Two-centre interaction parameters of H₂ from molecular-orbital integrals

Problem

Take H₂ at 1.4 bohr in a minimal basis, with real, normalised bonding and antibonding orbitals φg and φu. For a spin-independent interaction w(r) = w(−r), define

⟨f,f′⟩ = ∬ f(r) w(r−r′) f′(r′) d³r d³r′,  (ij|kl) = ⟨φiφj, φkφl⟩.

These rounded values, in hartree, were made for the exercise:

A = (gg|gg) = 0.675
B = (uu|uu) = 0.697
C = (gg|uu) = 0.664
K = (gu|gu) = 0.181

Their errors are independent, each with standard deviation s = 0.001 hartree. Find the site interaction parameters and their errors. Are they compatible with a positive-definite interaction, or with a contact interaction?

The complete interaction

The site orbitals φ₁ = (φg + φu)/√2 and φ₂ = (φg − φu)/√2 are orthonormal and exchanged by inversion, so the sites are equivalent. With spin labels σ, σ′,

H = ½ Σ(ijkl) Σ(σσ′) (ij|kl) c†iσ c†kσ′ clσ′ cjσ.

The sixteen integrals comprise two each of U = (11|11), V = (11|22), J = (12|21) and J′ = (12|12), and eight of X = (11|12). Real orbitals give J′ = J.

The Pauli principle leaves opposite spins in the U, X and J′ terms. Reordering the J term gives −J times

Σ(σσ′) c†1σ c1σ′ c†2σ′ c2σ = 2(S₁·S₂ + n₁n₂/4),

where Si is the site spin in units of ħ and ni = ni↑ + ni↓ the occupation. Hence

H = U Σ(i) ni↑ ni↓ + V n₁n₂
 + X Σ(σ) (n1,−σ + n2,−σ)(c†1σ c2σ + h.c.)
 − 2J(S₁·S₂ + n₁n₂/4)
 + J′(c†1↑ c†1↓ c2↓ c2↑ + h.c.).

Bounds

A positive-definite w makes ⟨f,f′⟩ a scalar product. The Coulomb interaction qualifies because its Fourier transform, 4π/k² in atomic units, is positive. Set τ = φ₁φ₂ and p = (φ₁² + φ₂²)/2, so that

⟨τ,τ⟩ = J,  ⟨p,τ⟩ = X,  ⟨p,p⟩ = (U + V)/2 ≡ M.

Positivity and the Cauchy–Schwarz inequality for the pairs (φ₁², φ₂²) and (p, τ) give

J ≥ 0,  |V| ≤ U,  X² ≤ MJ ≤ UJ.

A contact interaction w = λδ(r−r′) gives J = V = λ∫φ₁²φ₂² d³r.

Inversion

Since φg² = p + τ, φu² = p − τ and φgφu = (φ₁² − φ₂²)/2,

A = M + 2X + J,  B = M − 2X + J,
C = M − J,  K = (U − V)/2.

Solving,

M = (A + B + 2C)/4,  U = M + K,  V = M − K,
X = (A − B)/4,  J = (A + B − 2C)/4.

Errors and results

Each parameter is a linear combination of the data. For independent errors its variance is s² times the sum of the squared coefficients: 11s²/8 for U and V, s²/8 for X, and 3s²/8 for J. In hartree,

U = 0.8560 ± 0.0012
V = 0.4940 ± 0.0012
X = -0.0055 ± 0.0004
J = J′ = 0.0110 ± 0.0006

X and J are differences of nearly equal data, so their relative errors are 6.4% and 5.6%, against 0.14% for U.

The results satisfy J > 0 and |V| < U. The margin in the sharper bound on X is

D = MJ − X² = (AB − C²)/4.

To first order δD = (B δA + A δB − 2C δC)/4, with standard deviation s√(A² + B² + 4C²)/4. Thus D = 0.0074 ± 0.0004 hartree², positive by 18 standard deviations: the data obey all the bounds.

A contact interaction requires V − J = C − K to vanish. This difference is 0.4830 hartree with standard deviation √2 s = 0.0014 hartree, which excludes a contact interaction.

How far are the data from a contact interaction, and how close to violating J ≥ 0? The plot shows V and J as C is varied, with A, B and K held at their given values. The two lines cross, as a contact interaction requires, only at C = K = 0.181 hartree, far below the given C = 0.664 hartree, whereas J turns negative just above the given value, at C = (A + B)/2 = 0.686 hartree.

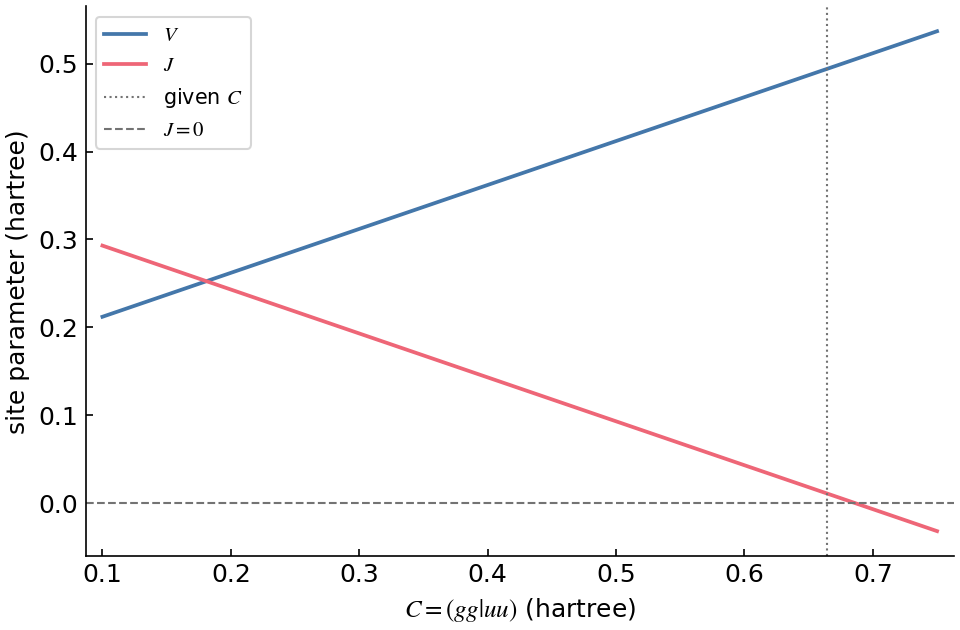

